# End-region recombination and square-root plasma growth in a P-i-n diode

A forward-biased P-i-n diode fills its lightly doped base with an electron–hole plasma, and the density of this plasma sets the voltage across the base. In the steady state the current replaces the carriers that recombine in the base and those that escape into the heavily doped layers at its two ends. The first loss is linear in the plasma density and the second is quadratic. Where the second dominates and the plasma is uniform, both the plasma density and the base voltage grow as the square root of the current density.

## 1. Conventions and premises

The diode is one-dimensional. A p-type anode lies at $x<0$, a base with donor density $N_D$ fills $0<x<W$, and an n-type cathode lies at $x>W$. The anode and the cathode are the *end regions*. The electron and hole current densities $J_n$ and $J_p$ count as positive from anode to cathode, so that $J=J_n+J_p>0$ in forward conduction. The elementary charge is $q>0$, the thermal voltage is $V_T=kT/q$, and a prime means $d/dx$. The electrostatic potential is $\psi$ and the field is $E=-\psi'$.

The premises are these.

1. **State.** The diode is in a steady state at a uniform temperature $T$. Carriers obey Boltzmann statistics. The band gap $E_g$ and the effective densities of states $N_C$ and $N_V$ are the same in all three regions.
2. **Base.** The base is quasi-neutral and at high injection: the electron and hole densities are equal, $n=p$, and far exceed both $N_D$ and the intrinsic density $n_i$. The mobilities $\mu_n$ and $\mu_p$ are constant. The recombination rate per volume is $n/\tau$, with a constant high-injection lifetime $\tau$.
3. **End regions.** Each end region is uniform and at low injection, so its majority density keeps its equilibrium value. Minority carriers move by diffusion and have a constant lifetime. Their excess density vanishes at the metal contact.
4. **Junctions.** The space-charge layers at $x=0$ and $x=W$ are treated as having no thickness and no recombination. Both quasi-Fermi potentials are continuous across them.
5. **Series resistance.** The majority-carrier quasi-Fermi potential is constant through each end region and its contact.

With quasi-Fermi potentials $\phi_n$ and $\phi_p$, premise 1 gives

$$n=n_i\,e^{(\psi-\phi_n)/V_T},\qquad p=n_i\,e^{(\phi_p-\psi)/V_T},\qquad n_i=\sqrt{N_CN_V}\;e^{-E_g/2kT}. \tag{1}$$

The plasma densities at the two edges of the base are written $n_0=n(0)$ and $n_W=n(W)$.

## 2. Transport in the base

Under Boltzmann statistics the Einstein relation makes each diffusion coefficient equal to $V_T$ times the mobility. With $p=n$, the drift–diffusion currents are

$$J_n=q\mu_n\,(nE+V_Tn'),\qquad J_p=q\mu_p\,(nE-V_Tn'). \tag{2}$$

Write $\mu=\mu_n+\mu_p$ for the sum of the mobilities. Adding the two currents gives $J=q\mu nE+qV_T(\mu_n-\mu_p)n'$, so the field is

$$E=\frac{J}{q\mu n}-V_T\,\frac{\mu_n-\mu_p}{\mu}\,\frac{n'}{n}. \tag{3}$$

The first term is the ohmic field in a conductor of conductivity $q\mu n$. The dependence of this conductivity on the injected density is conductivity modulation. The second term is the field that offsets the unequal diffusion currents of the two carriers.

Substituting (3) into (2) eliminates the field:

$$J_n=\theta_nJ+qDn',\qquad J_p=\theta_pJ-qDn'. \tag{4}$$

Here $\theta_n=\mu_n/\mu$ and $\theta_p=\mu_p/\mu$ add up to 1, and $D=2V_T\mu_n\mu_p/\mu$ is the ambipolar diffusion coefficient.

Each recombination event removes one electron and one hole, so the steady-state continuity equations are

$$J_n'=\frac{qn}{\tau},\qquad J_p'=-\frac{qn}{\tau}. \tag{5}$$

Their sum shows that $J$ does not depend on $x$. Differentiating (4) and using (5) then gives $Dn''=n/\tau$. Define the ambipolar diffusion length $L=\sqrt{D\tau}$ and the reduced base width $\lambda=W/L$. The solution that takes the edge values $n_0$ and $n_W$ is

$$n(x)=\frac{n_0\sinh[(W-x)/L]+n_W\sinh(x/L)}{\sinh\lambda}. \tag{6}$$

Integrating it over the base gives the mean density, $\bar n=(n_0+n_W)\tanh(\lambda/2)/\lambda$.

## 3. The end-region currents are quadratic in the density

Let the anode have thickness $w_A$ and free-hole density $p_A$. Its minority electrons have diffusion coefficient $D_A$, lifetime $\tau_A$ and diffusion length $L_A=\sqrt{D_A\tau_A}$.

By (1), the product $np=n_i^2\exp[(\phi_p-\phi_n)/V_T]$ does not contain the electrostatic potential. By premise 4 it therefore has the same value on both sides of the anode junction. On the base side it is $n_0^2$. On the anode side the hole density is $p_A$, so the electron density there is $n_0^2/p_A$. Subtracting the equilibrium density $n_i^2/p_A$, and using $n_0\gg n_i$, leaves the excess density

$$\Delta n(0)=\frac{n_0^2}{p_A}.$$

The square arises because both carrier densities rise with injection in the base, while the hole density in the anode stays fixed.

Let $y$ be the distance from the junction into the anode. By premise 3 the excess obeys $D_A\,d^2\Delta n/dy^2=\Delta n/\tau_A$ and vanishes at $y=w_A$. Hence

$$\Delta n(y)=\frac{n_0^2}{p_A}\,\frac{\sinh[(w_A-y)/L_A]}{\sinh(w_A/L_A)}.$$

The electron flux into the anode is $-D_A\,d\Delta n/dy$ at $y=0$. These electrons move towards negative $x$, so they carry a positive current. None is lost in the junction, and the electron current at the edge of the base is therefore

$$J_n(0)=qh_pn_0^2,\qquad h_p=\frac{D_A}{p_AL_A}\coth\frac{w_A}{L_A}. \tag{7}$$

Let the cathode have thickness $w_K$ and free-electron density $n_K$, and let its minority holes have diffusion coefficient $D_K$, lifetime $\tau_K$ and diffusion length $L_K=\sqrt{D_K\tau_K}$. The same steps with electrons and holes exchanged give

$$J_p(W)=qh_nn_W^2,\qquad h_n=\frac{D_K}{n_KL_K}\coth\frac{w_K}{L_K}. \tag{8}$$

The *end-region recombination parameters* $h_p$ and $h_n$ have the unit cm⁴/s, and their subscripts name the doping type of the end region. Each counts recombination both inside the layer and at its contact.

For a thick anode, $w_A\gg L_A$, the hyperbolic cotangent tends to 1 and $h_p\to\sqrt{D_A/\tau_A}\,/p_A$. For a thin anode, $w_A\ll L_A$, it tends to $L_A/w_A$ and $h_p\to D_A/(p_Aw_A)$. At any thickness $h_p$ is inversely proportional to the free-hole density, which in an anode with partly ionised acceptors differs from the acceptor density.

## 4. The current balance

Integrating the first of equations (5) across the base gives $J_n(W)=J_n(0)+qW\bar n/\tau$. The total current, evaluated at the cathode edge, is $J=J_n(W)+J_p(W)$. Inserting (7) and (8),

$$J=\frac{qW\bar n}{\tau}+qh_pn_0^2+qh_nn_W^2. \tag{9}$$

The three terms are the recombination currents of the base, the anode and the cathode. No assumption about the shape of the plasma has entered this balance.

## 5. The density of a flat plasma

Now add a sixth premise, the **flat plasma**: the density has one value $n$ throughout the base, so that $n_0=n_W=\bar n=n$. Section 7 derives from the first five premises conditions under which the density is nearly uniform, and shows that the remaining tilt can still change the base voltage at leading order. The two end terms of (9) then merge:

$$J=\frac{qWn}{\tau}+qhn^2,\qquad h=h_p+h_n. \tag{10}$$

This is a quadratic equation for $n$. The product of its roots is $-J/(qh)$, which is negative, so one root is positive and one is negative. The density is the positive root:

$$\boxed{\,n=\frac{1}{2h}\left[\sqrt{\left(\frac{W}{\tau}\right)^2+\frac{4hJ}{q}}-\frac{W}{\tau}\right]} \tag{11}$$

The two terms of (10) are equal at a density $n_*$, which defines a scale $J_*$ for the current:

$$n_*=\frac{W}{h\tau},\qquad J_*=\frac{qWn_*}{\tau}=\frac{qW^2}{h\tau^2}.$$

In terms of $u=n/n_*$, equations (10) and (11) become

$$\frac{J}{J_*}=u+u^2,\qquad u=\sqrt{\frac{J}{J_*}+\frac14}-\frac12. \tag{12}$$

The number $u$ is the ratio of end-region recombination to base recombination. The end regions take the share $u/(1+u)$ of the current, which reaches one half at $J=2J_*$.

For $J\ll J_*$ the linear term of (12) dominates and $n\simeq J\tau/(qW)$. The density is then proportional to the current and to the lifetime. For $J\gg J_*$ the quadratic term dominates, $u\simeq\sqrt{J/J_*}$, and

$$n\simeq\sqrt{\frac{J}{qh}}. \tag{13}$$

Both the lifetime and the width of the base have dropped out of this leading term. By (12), the next term is the constant $-n_*/2$.

The stored charge per area is $Q=qWn$. Define an effective lifetime as the stored charge divided by the current that sustains it. From (10),

$$\tau_{\mathrm{eff}}=\frac{Q}{J}=\frac{\tau}{1+u}.$$

At high current $Q\simeq W\sqrt{qJ/h}$, and $\tau_{\mathrm{eff}}$ falls as $J^{-1/2}$ although $\tau$ is constant.

## 6. The forward voltage

### The voltage across the base

The voltage across the base, or middle region, is $V_M=\psi(0)-\psi(W)$, the integral of the field. For any profile, (3) gives

$$V_M=\frac{J}{q\mu}\int_0^W\frac{dx}{n(x)}+V_T\,\frac{\mu_n-\mu_p}{\mu}\,\ln\frac{n_0}{n_W}. \tag{14}$$

For a flat plasma the logarithm vanishes and the integral is $W/n$. Using (10) to replace $J/n$,

$$V_M=\frac{JW}{q\mu n}=\frac{W}{\mu}\left(\frac{W}{\tau}+hn\right)=V_0\,(1+u),\qquad V_0=\frac{W^2}{\mu\tau}.$$

Inserting $u$ from (12) gives the base voltage as a function of current:

$$\boxed{\,V_M=\frac{V_0}{2}+\sqrt{\frac{V_0^2}{4}+\frac{W^2hJ}{\mu^2q}}\,} \tag{15}$$

For $J\ll J_*$, this flat-plasma voltage tends to the constant $V_0$, because the conductivity rises in proportion to the current. For $J\gg J_*$ the conductivity rises as $\sqrt J$, and the leading term is

$$V_M\simeq\frac{W}{\mu}\sqrt{\frac{hJ}{q}}. \tag{16}$$

Equations (13) and (16) are the square-root laws for the plasma density and the base voltage. The resistance per area of the base, $V_M/J$, falls as $J^{-1/2}$, and the power per area $JV_M$ rises as $J^{3/2}$.

### Which parameter controls the base voltage

Take the differential of (10) at fixed $W$ and divide it by $qWn/\tau$:

$$(1+u)\,d\ln J=(1+2u)\,d\ln n-d\ln\tau+u\,d\ln h.$$

For a flat plasma at fixed mobilities, $V_M$ is proportional to $J/n$, so $d\ln V_M=d\ln J-d\ln n$. Eliminating $d\ln n$ gives

$$d\ln V_M=\frac{u\,(d\ln J+d\ln h)-d\ln\tau}{1+2u}. \tag{17}$$

As $u$ grows, the sensitivity to $J$ and to $h$ rises from 0 towards 1/2, while the magnitude of the sensitivity to $\tau$ falls from 1 towards 0. For $u>1$, a small fractional reduction of $h$ lowers $V_M$ more than the same fractional increase of $\tau$.

Multiplying $V_M=JW/(q\mu n)$ by $Q=qWn$ gives $QV_M=JW^2/\mu$, which contains neither $h$ nor $\tau$. At a given current, width and mobility, lowering $V_M$ by either route raises the stored charge by the same factor.

### The terminal voltage

By premises 4 and 5 the terminal voltage is $V=\phi_p(0)-\phi_n(W)$. Split it into three differences:

$$V=[\phi_p(0)-\psi(0)]+[\psi(0)-\psi(W)]+[\psi(W)-\phi_n(W)].$$

The middle bracket is $V_M$. By (1), with $p=n$ in the base, the outer brackets are $V_T\ln(n_0/n_i)$ and $V_T\ln(n_W/n_i)$. Therefore

$$V=V_T\ln\frac{n_0n_W}{n_i^2}+V_M. \tag{18}$$

For a flat plasma the first term, the junction voltage, is $2V_T\ln(n/n_i)$. It tends to $2V_T\ln[J\tau/(qWn_i)]$ for $J\ll J_*$ and to $V_T\ln[J/(qhn_i^2)]$ for $J\gg J_*$. The ideality factor of the junction voltage thus passes from 2 to 1 as the end regions take over the current.

## 7. Range of validity

### Conditions for a flat plasma

The edge densities follow from equating the base currents (4) to the end-region currents (7) and (8). With the slopes of the profile (6), and the velocity $s=D/(L\sinh\lambda)$, the two conditions are

$$\frac{\theta_nJ}{q}=h_pn_0^2+s\,(n_0\cosh\lambda-n_W),\qquad \frac{\theta_pJ}{q}=h_nn_W^2+s\,(n_W\cosh\lambda-n_0). \tag{19}$$

Their sum is the balance (9). Multiplying the first by $\theta_p$ and the second by $\theta_n$, and subtracting, eliminates the current:

$$n_0(\theta_n+\theta_p\cosh\lambda)-n_W(\theta_p+\theta_n\cosh\lambda)=\frac{\theta_nh_nn_W^2-\theta_ph_pn_0^2}{s}. \tag{20}$$

A flat plasma has neither sag nor tilt. By (6), the density at the centre is the average of the edge values divided by $\cosh(\lambda/2)$, so the sag is small when $\lambda^2\ll1$. In that limit $\cosh\lambda-1\simeq\lambda^2/2$ and $s\simeq D/W$, and (20) reduces to an equation for the tilt:

$$n_0-n_W=\frac{W}{D}\left(\theta_nh_nn_W^2-\theta_ph_pn_0^2\right)+\frac{\lambda^2}{2}\left(\theta_nn_W-\theta_pn_0\right).$$

Either of two conditions then makes the tilt small.

- **Moderate density.** If $n$ is the larger edge density, the first bracket is at most $hn^2$ in magnitude and the second at most $n$. Since $hnW/D=u\lambda^2$, the relative tilt is at most about $(u+\tfrac12)\lambda^2$, which is small for $u\ll1/\lambda^2$. The density is then nearly uniform, however $h$ is divided between the two ends. In (14) the first term is $V_0(1+u)$, and the logarithm equals the relative tilt $(n_0-n_W)/n$ to first order. The two terms add up to $V_M\simeq V_0/(4\theta_n\theta_p)+(Wn/2)(h_p/\mu_n+h_n/\mu_p)$. At low current this tends to $V_0/(4\theta_n\theta_p)$, which exceeds the flat-plasma value $V_0$ unless $\mu_n=\mu_p$. In the window $1\ll u\ll1/\lambda^2$ the density follows (13). The part of $V_M$ proportional to $n$ then grows as $\sqrt J$, and it has the prefactor of (16) if $h_p/h_n=\mu_n/\mu_p$ or $\mu_n=\mu_p$.
- **Matched end regions.** If $h_p/h_n=\mu_n/\mu_p$, then $\theta_nh_n=\theta_ph_p=\theta_n\theta_ph$. The tilt equation becomes $(n_0-n_W)\,[1+\theta_n\theta_phW(n_0+n_W)/D]=(\lambda^2/2)(\theta_nn_W-\theta_pn_0)$. The square bracket exceeds 1, so the relative tilt is at most about $\lambda^2/2$ at any current.

### The square-root laws without a flat plasma

Every term of (9) is positive, so $n_0\le\sqrt{J/(qh_p)}$ and $n_W\le\sqrt{J/(qh_n)}$. The terms of (19) that contain $s$ therefore grow no faster than $\sqrt J$, while the left sides grow as $J$. For large $J$ the quadratic terms must balance the left sides:

$$n_0\simeq\sqrt{\frac{\theta_nJ}{qh_p}},\qquad n_W\simeq\sqrt{\frac{\theta_pJ}{qh_n}}. \tag{21}$$

The profile (6) is linear in these two values, so it approaches a fixed shape multiplied by $\sqrt J$. In (14) the first term then grows as $J/\sqrt J=\sqrt J$, and the second tends to a constant. In this limit sag and tilt change the prefactors of (13) and (16) and leave the exponent 1/2 unchanged. For matched end regions both expressions in (21) reduce to (13).

### Limits on the density

Premise 2 requires $n\gg N_D$. Premise 3 requires the injected minority densities, $n_0^2/p_A$ and $n_W^2/n_K$, to stay far below the majority densities. This means $(n_0/p_A)^2\ll1$ and $(n_W/n_K)^2\ll1$. Within these limits, (13) and (16) apply at $J\gg J_*$ under the flat-plasma premise $n_0=n_W=\bar n$. Without that premise, the density reaches the exponent 1/2 when the quadratic term dominates in each of the two equations (19), so that (21) holds at both ends.

## 8. Illustration: a 4H-SiC diode at surge current

Consider a model 4H-SiC diode with an aluminium-implanted anode. Its nominal current density is 100 A/cm² and its surge current density is 2000 A/cm². The surge is treated as a steady state at 500 K, and all other currents are evaluated at the same temperature.

The band gap is the compiled value for 4H-SiC, 3.26 eV (Deguchi 2016; temperature not stated), which the model takes to hold at this temperature. The effective densities of states are assumed to be 4 × 10¹⁹ cm⁻³ for the conduction band and 7 × 10¹⁹ cm⁻³ for the valence band. The implanted anode is represented by a thin uniform layer with a short electron lifetime. Every entry in the following table is an assumed parameter, so the results belong to the model and are not properties of the material.

| Assumed parameter | Anode | Base | Cathode |
|---|---|---|---|
| Thickness (µm) | 0.3 | 50 | 5 |
| $p_A$, $N_D$, $n_K$ (cm⁻³) | 5 × 10¹⁸ | 10¹⁵ | 5 × 10¹⁸ |
| Lifetime | 0.1 ns | 10 µs | 5 ns |
| Minority diffusion coefficient (cm²/s) | 2 | – | 1 |
| Electron mobility (cm²/(V s)) | – | 300 | – |
| Hole mobility (cm²/(V s)) | – | 50 | – |

**End regions and scales.** The minority diffusion lengths are 0.141 µm in the anode and 0.707 µm in the cathode. Equations (7) and (8) give $h_p$ = 2.91 × 10⁻¹⁴ cm⁴/s and $h_n$ = 2.83 × 10⁻¹⁵ cm⁴/s. Their sum is $h$ = 3.19 × 10⁻¹⁴ cm⁴/s, of which the anode contributes 91%. The scales are $n_*$ = 1.57 × 10¹⁶ cm⁻³, $J_*$ = 1.25 A/cm² and $V_0$ = 7.14 mV.

**Flat-plasma results.** Equations (11), (15) and (18) give the following values.

| $J$ (A/cm²) | $n$ (cm⁻³) | End-region share (%) | $\tau_{\mathrm{eff}}$ (µs) | $V_M$ (mV) | $V$ (V) |
|---|---|---|---|---|---|
| 5 | 2.44 × 10¹⁶ | 60.9 | 3.91 | 18.3 | 2.62 |
| 20 | 5.52 × 10¹⁶ | 77.9 | 2.21 | 32.3 | 2.70 |
| 100 | 1.32 × 10¹⁷ | 89.4 | 1.06 | 67.5 | 2.81 |
| 500 | 3.05 × 10¹⁷ | 95.1 | 0.488 | 146 | 2.96 |
| 2000 | 6.17 × 10¹⁷ | 97.5 | 0.247 | 289 | 3.17 |

Between the last two rows the current rises by a factor of 4. The density rises by a factor of 2.03 and the base voltage by a factor of 1.98, both close to the factor 2 of the square-root laws. At the surge current the limiting forms (13) and (16) give 6.25 × 10¹⁷ cm⁻³ and 285 mV.

**Check of the flat plasma.** The ambipolar diffusion length is 60.8 µm, so $\lambda$ = 0.823. At the surge current $u\lambda^2$ = 26.7, which exceeds 1. The ratio $h_p/h_n$ = 10.3 also exceeds the matched value $\mu_n/\mu_p$ = 6.0. The conditions of Section 7 therefore do not guarantee flatness, and the profile has to be computed.

Solving (19) numerically at the surge current gives $n_0$ = 6.05 × 10¹⁷ cm⁻³ and $n_W$ = 7.34 × 10¹⁷ cm⁻³. The mean density is 6.34 × 10¹⁷ cm⁻³, and (14) gives $V_M$ = 276 mV. The flat-plasma density lies 2.6% below this mean, and the flat-plasma base voltage lies 4.5% above this voltage.

**Check of the injection levels.** At the lowest tabulated current the flat-plasma density is 24 times the base doping. At the surge current the injected minority density is 1.5% of the majority density in the anode and 2.2% in the cathode. The base is thus at high injection and the end regions at low injection, as premises 2 and 3 require.

At what current does the square-root law take over in this diode? The plot shows the flat-plasma density (11) for $W$ = 50 µm, $\tau$ = 10 µs and $h$ = 3.19 × 10⁻¹⁴ cm⁴/s, bending from the linear limit to the square-root limit (13) around $2J_*$ = 2.5 A/cm², where the end regions take half the current. The linear limit is approached only as $n$ falls towards $N_D$, where premise 2 fails, whereas at the nominal 100 A/cm² the square-root limit lies just 5.8% above the curve.

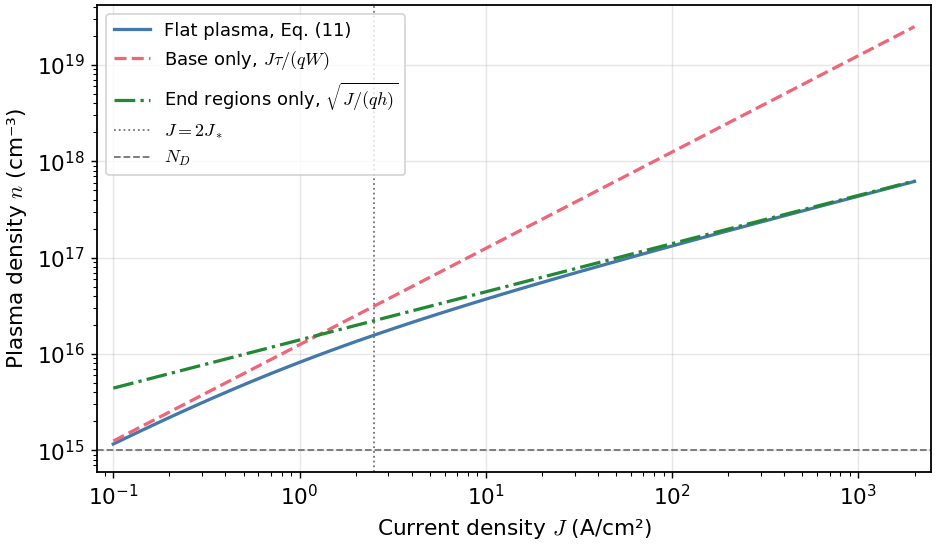

**Effect of design changes.** At the surge current, doubling the base lifetime changes the flat-plasma base voltage from 289 mV to 287 mV, a reduction of 0.62%. Doubling the free-hole density of the implanted anode instead, with the other parameters fixed, halves $h_p$. This brings the flat-plasma base voltage to 214 mV, a reduction of 26%, and raises the flat-plasma stored charge from 4.95 × 10⁻⁴ C/cm² to 6.67 × 10⁻⁴ C/cm². With the profile computed from (19), the contrast between the two changes is smaller: the base voltage falls from 276 mV by 4.2% for the doubled lifetime and by 14% for the doubled hole density.